# Lengths of bamboo grains grown from random nuclei in a line

## Premises

**Student:** If the nuclei in a plated line sit at random, I expect the grain lengths to be distributed like the gaps between the nuclei. Why should they follow a law of their own?

**Lecturer:** Because each grain takes its length from two gaps. To turn that into a distribution we need a model. The line starts as fine-grained material, which I call the matrix, and during self-annealing new grains grow from nuclei and consume it. A bamboo grain is one that fills the whole cross-section, so that the grains follow one another in single file. There are five premises.

1. **Geometry.** The line is infinitely long, has a uniform cross-section and is described by one coordinate $x$. A nucleus has zero length and spans the cross-section, so its grain is bounded by two flat fronts perpendicular to the axis.
2. **Random positions.** The nuclei form a Poisson process with a constant number $n$ per unit length. This means that the numbers of nuclei in non-overlapping intervals are independent, and that a short interval of length $\delta$ holds one nucleus with probability $n\delta+o(\delta)$ and more than one with probability $o(\delta)$. Here $o(\delta)$ stands for terms that vanish faster than $\delta$.
3. **Common start.** All nuclei begin to grow at time $t=0$, and none appears later.
4. **Equal speed.** Every front advances into the matrix at the same constant speed $v$.
5. **Impingement.** Two fronts that meet stop and leave a grain boundary, which does not move afterwards. Each nucleus counts as a separate grain.

**Student:** Is $v$ the rate at which a grain lengthens? And what has become of the width of the line?

**Lecturer:** The speed $v$ belongs to one front, so a grain with two free fronts lengthens at the rate $2v$. The width $w$ drops out through premise 1: with flat fronts and a uniform cross-section, a fraction of the volume equals the same fraction of the length. Our results hold for a line that obeys these five premises, and $w$ will return at the end as a length with which to compare the grains.

## Step 1: the probability of an empty interval

**Lecturer:** Let $P_0(\ell)$ be the probability that an interval of length $\ell$ contains no nucleus. Since $n$ is constant, it does not depend on where the interval lies. An interval of length $\ell+\delta$ is empty when its first part, of length $\ell$, and its last part, of length $\delta$, are both empty. The parts do not overlap, so by premise 2 their probabilities multiply:

$$P_0(\ell+\delta)=P_0(\ell)\,\bigl[1-n\delta+o(\delta)\bigr].$$

Subtract $P_0(\ell)$, divide by $\delta$ and let $\delta\to0$. This gives $dP_0/d\ell=-nP_0$. An interval of zero length is empty with probability 1, so the solution is

$$P_0(\ell)=e^{-n\ell}.\tag{1}$$

We shall also need the integral

$$\int_0^\infty s^k e^{-\lambda s}\,ds=\frac{k!}{\lambda^{k+1}},\qquad \lambda>0,\quad k=0,1,2,\dots\tag{2}$$

For $k=0$ it is elementary, and each integration by parts lowers $k$ by one and supplies a factor $k/\lambda$.

## Step 2: the transformed fraction

**Student:** I do not see why we need probabilities for the transformed fraction. Each nucleus produces a length $2vt$, there are $n$ nuclei per unit length, and so the fraction is $2nvt$.

**Lecturer:** That expression exceeds 1 once $t>1/(2nv)$, because it keeps crediting length to fronts that have stopped. Instead, fix a point $x_0$ without regard to the nuclei, and let $X(t)$ be the probability that it has been transformed by time $t$. The expected transformed length of any stretch of line is the integral of this probability over the stretch. The probability is the same at every point, so $X$ is also the expected transformed fraction.

Now let $d$ be the distance from $x_0$ to the nearest nucleus. By premises 3 and 4, no front can reach $x_0$ before the time $d/v$.

**Student:** But it could arrive later, or never. The front from the nearest nucleus might be stopped on the way.

**Lecturer:** Suppose the nearest nucleus lies to the left. The first nucleus to the right of $x_0$ is then at a distance $d'\ge d$, and there is no nucleus between the two. Fronts cannot pass one another, so the front that stops ours is the one moving left from that second nucleus. The two start together at equal speed and meet at a distance $(d+d')/2$ from the left nucleus. That distance is at least $d$, so our front reaches $x_0$ before or as it stops. The mirror argument covers a nearest nucleus on the right. The point therefore transforms at the time $d/v$.

It follows that $x_0$ is still matrix at time $t$ when $d>vt$, which says that the interval from $x_0-vt$ to $x_0+vt$ contains no nucleus. This interval has length $2vt$, and equation (1) gives $1-X=P_0(2vt)$, or

$$\boxed{X(t)=1-e^{-2nvt}}\tag{3}$$

The expansion for short times is $X=2nvt-2(nvt)^2+\dots$, so your estimate is the first term. Solving equation (3) for the time gives

$$t=-\tau\ln(1-X),\qquad \tau=\frac{1}{2nv},\tag{4}$$

and half of the line is transformed at $t=\tau\ln2$.

## Step 3: the gaps on either side of a nucleus

**Student:** That worked for a point chosen without regard to the nuclei. To find the length of a grain you have to stand on a nucleus. Surely knowing that one is there changes the odds of finding another close by.

**Lecturer:** Premise 2 says that it does not. Impose the condition that a short interval of length $\delta$ holds a nucleus. An interval immediately to its left and one immediately to its right overlap neither that short interval nor each other. Their contents are thus independent of the condition and of each other, and equation (1) applies to both.

Let $\delta\to0$, and call the distances to the neighbouring nuclei $a$ on the left and $b$ on the right. The event $a>a_0$ means that the adjacent length $a_0$ on the left is empty, and likewise for $b>b_0$ on the right. Hence

$$\Pr(a>a_0,\ b>b_0)=e^{-na_0}\,e^{-nb_0}.\tag{5}$$

The joint probability factorises, so $a$ and $b$ are independent. Differentiating either factor and changing the sign gives the probability density of a gap $g$:

$$f(g)=n\,e^{-ng},\qquad g\ge0.\tag{6}$$

At any nucleus the whole pattern to the right is independent of the whole pattern to the left, so all successive gaps are independent and have this density. Every short interval is equally likely to hold a nucleus, so our condition gives each nucleus the same weight. I write averages with this weighting in angle brackets. By equation (2),

$$\langle g\rangle=\frac1n,\qquad \langle g^2\rangle=\frac{2}{n^2},\qquad \operatorname{Var}g=\frac{1}{n^2}.\tag{7}$$

**Student:** Then the gaps must reproduce equation (3), or one of your two arguments is wrong. A gap is consumed from both ends, so at time $t$ it contains a length $g-2vt$ of matrix if $g>2vt$, and none otherwise.

**Lecturer:** And there is one gap per nucleus, which makes $n$ gaps per unit length. Average your remainder over equation (6), multiply by $n$ and substitute $s=g-2vt$:

$$1-X=n\int_{2vt}^\infty (g-2vt)\,n\,e^{-ng}\,dg=n^2e^{-2nvt}\int_0^\infty s\,e^{-ns}\,ds=e^{-2nvt}.$$

The last integral is $1/n^2$ by equation (2), and the two arguments agree.

## Step 4: from gaps to grains

**Lecturer:** The two fronts that enter a gap $g$ start together and move at equal speed. They meet at the time $g/(2v)$, when each has travelled $g/2$. Every boundary therefore lies midway between two adjacent nuclei. A grain receives half of its left gap and half of its right gap, and its final length is

$$L=\frac a2+\frac b2.\tag{8}$$

The speed has cancelled. It sets the time at which the boundaries form and has no effect on their positions.

**Student:** What does "final" mean here? According to equation (3), $X$ stays below 1 at every finite time.

**Lecturer:** That statement concerns the whole infinite line. An individual grain is finished when both of its gaps have closed, at the finite time $\max(a,b)/(2v)$. It is finished by time $t$ if $a\le2vt$ and $b\le2vt$. The gaps are independent, so the fraction of finished grains is

$$\bigl(1-e^{-2nvt}\bigr)^2=X^2,\tag{9}$$

which tends to 1 as $t\to\infty$. The final distribution counts every grain with the length it has once it is finished.

**Student:** Then $L$ is the average of two exponential variables with the same mean. I would still expect it to be exponential.

**Lecturer:** Let us compute it. Call the two parts of the grain $y=a/2$ and $z=b/2$. From equation (5),

$$\Pr(y>y_0)=\Pr(a>2y_0)=e^{-2ny_0},$$

so $y$ has the density $2n\,e^{-2ny}$, and $z$ has the same density. They are independent, so their joint density is the product. To obtain a total length $L$, the left part may take any value from 0 to $L$, and the right part must then be $z=L-y$. The change of variables from $(y,z)$ to $(y,L)$ has Jacobian 1. Integrating over $y$ gives the density of $L$:

$$p(L)=\int_0^L 2n\,e^{-2ny}\;2n\,e^{-2n(L-y)}\,dy=4n^2e^{-2nL}\int_0^L dy.$$

The variable $y$ cancels in the exponent, and the remaining integral is $L$. Thus

$$\boxed{p(L)=4n^2L\,e^{-2nL},\qquad L\ge0}\tag{10}$$

where $p(L)\,dL$ is the fraction of grains, counted by number, whose final length lies between $L$ and $L+dL$.

**Student:** I mistrust the factor 4. It came from halving the gaps, and a factor of 2 is easily lost there. Can you get it from the gaps themselves?

**Lecturer:** Let $F(L)$ be the fraction of grains no longer than $L$. By equation (8) these are the grains with $a+b\le2L$, a triangle in the plane of $a$ and $b$. Integrate the product of the two gap densities over that triangle, starting with $b$:

$$F(L)=\int_0^{2L}n\,e^{-na}\Bigl[1-e^{-n(2L-a)}\Bigr]da.$$

The first term integrates to $1-e^{-2nL}$. In the second term the integrand is the constant $n\,e^{-2nL}$, and the range has length $2L$. Therefore

$$F(L)=1-(1+2nL)\,e^{-2nL}.\tag{11}$$

Its derivative is $-2n\,e^{-2nL}+2n(1+2nL)\,e^{-2nL}=4n^2L\,e^{-2nL}$, which is equation (10) again.

**Student:** The gap density is largest at zero, yet your grain density vanishes there. Where have the short gaps gone?

**Lecturer:** A short gap makes one part of a grain short, while the other part is drawn independently. A short grain needs two short gaps at once. To leading order in $nL$, a single gap is shorter than $L$ with probability $nL$. For a grain, the joint density near the corner of the triangle is $n^2$ and the area of the triangle is $(2L)^2/2$, so $F(L)$ starts as $2n^2L^2$. A cumulative probability that starts quadratically has a density that starts from zero.

## Step 5: mean, spread and most probable length

**Lecturer:** Equations (2) and (10) give all the moments:

$$\langle L^k\rangle=4n^2\int_0^\infty L^{k+1}e^{-2nL}\,dL=\frac{4n^2\,(k+1)!}{(2n)^{k+2}}=\frac{(k+1)!}{(2n)^k}.\tag{12}$$

For $k=0$ the result is 1, so the density is normalised. For $k=1$ and $k=2$ it is $1/n$ and $3/(2n^2)$. The variance is

$$\sigma^2=\langle L^2\rangle-\langle L\rangle^2=\frac{3}{2n^2}-\frac{1}{n^2}=\frac{1}{2n^2}.$$

Defining the relative spread as the standard deviation divided by the mean, we have

$$\boxed{\langle L\rangle=\frac1n,\qquad \sigma=\frac{1}{\sqrt2\,n},\qquad \frac{\sigma}{\langle L\rangle}=\frac{1}{\sqrt2}}\tag{13}$$

**Student:** The mean tells me nothing new. There is one grain per nucleus and the grains fill the line, so it had to be $1/n$. Is there as direct a reason for the spread?

**Lecturer:** There is. Variances of independent variables add, and halving a variable divides its variance by 4. Equations (7) and (8) then give $\sigma^2=\tfrac14(1/n^2+1/n^2)=1/(2n^2)$. The gaps have relative spread 1, and averaging two of them keeps the mean while dividing the spread by $\sqrt2$.

The most probable length follows from

$$\frac{dp}{dL}=4n^2(1-2nL)\,e^{-2nL},$$

which changes from positive to negative at $L=1/(2n)$. The peak lies at half the mean length.

**Student:** Suppose I want more uniform grains. Would a higher density of nuclei not narrow the distribution?

**Lecturer:** It lowers $\sigma$ and the mean in the same proportion. Introduce the reduced length $u=2nL$. Equations (10) and (11) become

$$p(L)\,dL=u\,e^{-u}\,du,\qquad F=1-(1+u)\,e^{-u},\tag{14}$$

and neither contains $n$ or $v$. Within the five premises, changing $n$ rescales all lengths and leaves the shape and the relative spread as they are. The median, for example, is $u_m/(2n)$, where $u_m$ solves $(1+u_m)\,e^{-u_m}=1/2$. The left side falls steadily from 1 to 0, so there is a single root, $u_m$ = 1.678.

## Step 6: counting grains along one line

**Student:** I have another objection. Adjacent grains share a gap, so their lengths cannot be independent. Why should a histogram taken along one line approach $p(L)$?

**Lecturer:** They are indeed correlated. Number the gaps in order, so that grain $i$ has the length $L_i=(g_i+g_{i+1})/2$. Of the four terms in the covariance of $L_i$ and $L_{i+1}$, three pair independent gaps and vanish. The shared gap leaves

$$\operatorname{Cov}(L_i,L_{i+1})=\tfrac14\operatorname{Var}g=\frac{1}{4n^2}.\tag{15}$$

Dividing by $\sigma^2$ gives a correlation coefficient of $1/2$.

Equation (10) is unaffected, because it used the independence of the two gaps of one grain. As for the histogram, grains whose indices differ by two or more share no gap. The odd-numbered grains thus form a sequence of independent lengths with the density $p$, and so do the even-numbered grains. The law of large numbers for independent, identically distributed variables applies to each sequence. In each, the fraction that falls into a given bin tends to the integral of $p$ over the bin, and so the combined fraction tends to the same value.

**Student:** And if I pick a point of the line at random and measure the grain in which it lies, do I get $p(L)$ as well?

**Lecturer:** No, because a grain is then hit in proportion to its length. Among a large number $N$ of consecutive grains, $Np(L)\,dL$ have lengths between $L$ and $L+dL$. They occupy a length $NL\,p(L)\,dL$ out of the total $N/n$. The ratio defines the length-weighted density

$$q(L)=nL\,p(L)=4n^3L^2e^{-2nL}.\tag{16}$$

Its mean is $n\langle L^2\rangle=3/(2n)$, which is $3/2$ times the number average. In the reduced length, $q(L)\,dL=\tfrac12u^2e^{-u}\,du$. Two integrations by parts give the share of the line occupied by grains no longer than $L$:

$$G(L)=1-\left(1+u+\frac{u^2}{2}\right)e^{-u},\qquad u=2nL.\tag{17}$$

So $F$ answers questions about the number of grains, and $G$ answers questions about the length of line they occupy.

## Numerical illustration

**Student:** Take a copper line 100 nm wide with 2 nuclei per micrometre. What do the five premises give, and how many of these bamboo grains are shorter than the line is wide?

**Lecturer:** The lengths follow from $n$ alone. For the times I assume a front speed of 0.1 nm/s as a parameter of the model, so the times are the model's and are not a property of copper.

By equation (4) the time constant is $\tau$ = 2500 s. Half of the line is transformed after 1730 s, and by equation (9) one quarter of the grains are finished at that moment. A transformed fraction of 0.99 is reached after 1.15 × 10⁴ s. The final lengths are these:

| Quantity | Formula | Value in nm |
|---|---|---|
| Most probable length | $1/(2n)$ | 250 |
| Median length | $u_m/(2n)$ | 420 |
| Mean length by number | $1/n$ | 500 |
| Length-weighted mean | $3/(2n)$ | 750 |
| Standard deviation by number | $1/(\sqrt2\,n)$ | 354 |

The relative spread is 0.707, and the mean grain is 5.0 times as long as the line is wide.

The plot below compares the gap density $f$ of equation (6) with the grain densities $p$ and $q$ of equations (10) and (16), for $n$ = 2 nuclei per micrometre. The gaps and the grains counted by number share the mean 0.50 µm, but $f$ is largest at zero, whereas $p$ starts from zero, peaks at 0.25 µm and has the thinner tail. Weighting by length moves the peak out to $1/n$, where $q$ crosses $p$, and leaves very little weight below the width $w$ = 0.10 µm.

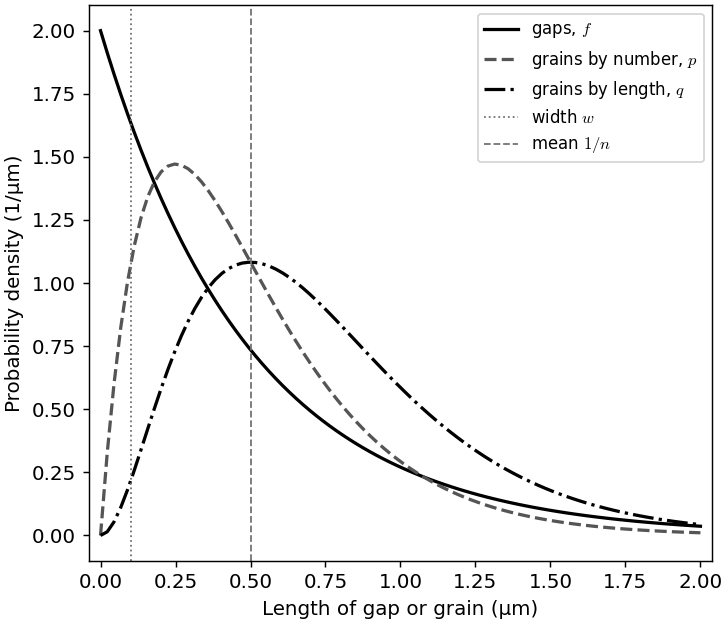

For your second question, set $L=w$, which gives $u=2nw$ = 0.40. Equation (14) says that 6.16 % of the model's grains are shorter than the width, and equation (17) says that they occupy 0.793 % of the line. At the other end of the distribution, the grains longer than twice the mean, that is, longer than 1.0 µm, correspond to $u>4$. They make up 9.16 % of the grains and occupy 23.8 % of the line.

**Student:** All of that was computed alongside a speed that you assumed. What changes if the fronts move twice as fast?

**Lecturer:** Every time is halved, by equation (4). The boundaries still form at the midpoints of the gaps, by equation (8), so the final distribution is the same, with a mean of 500 nm and a standard deviation of 354 nm.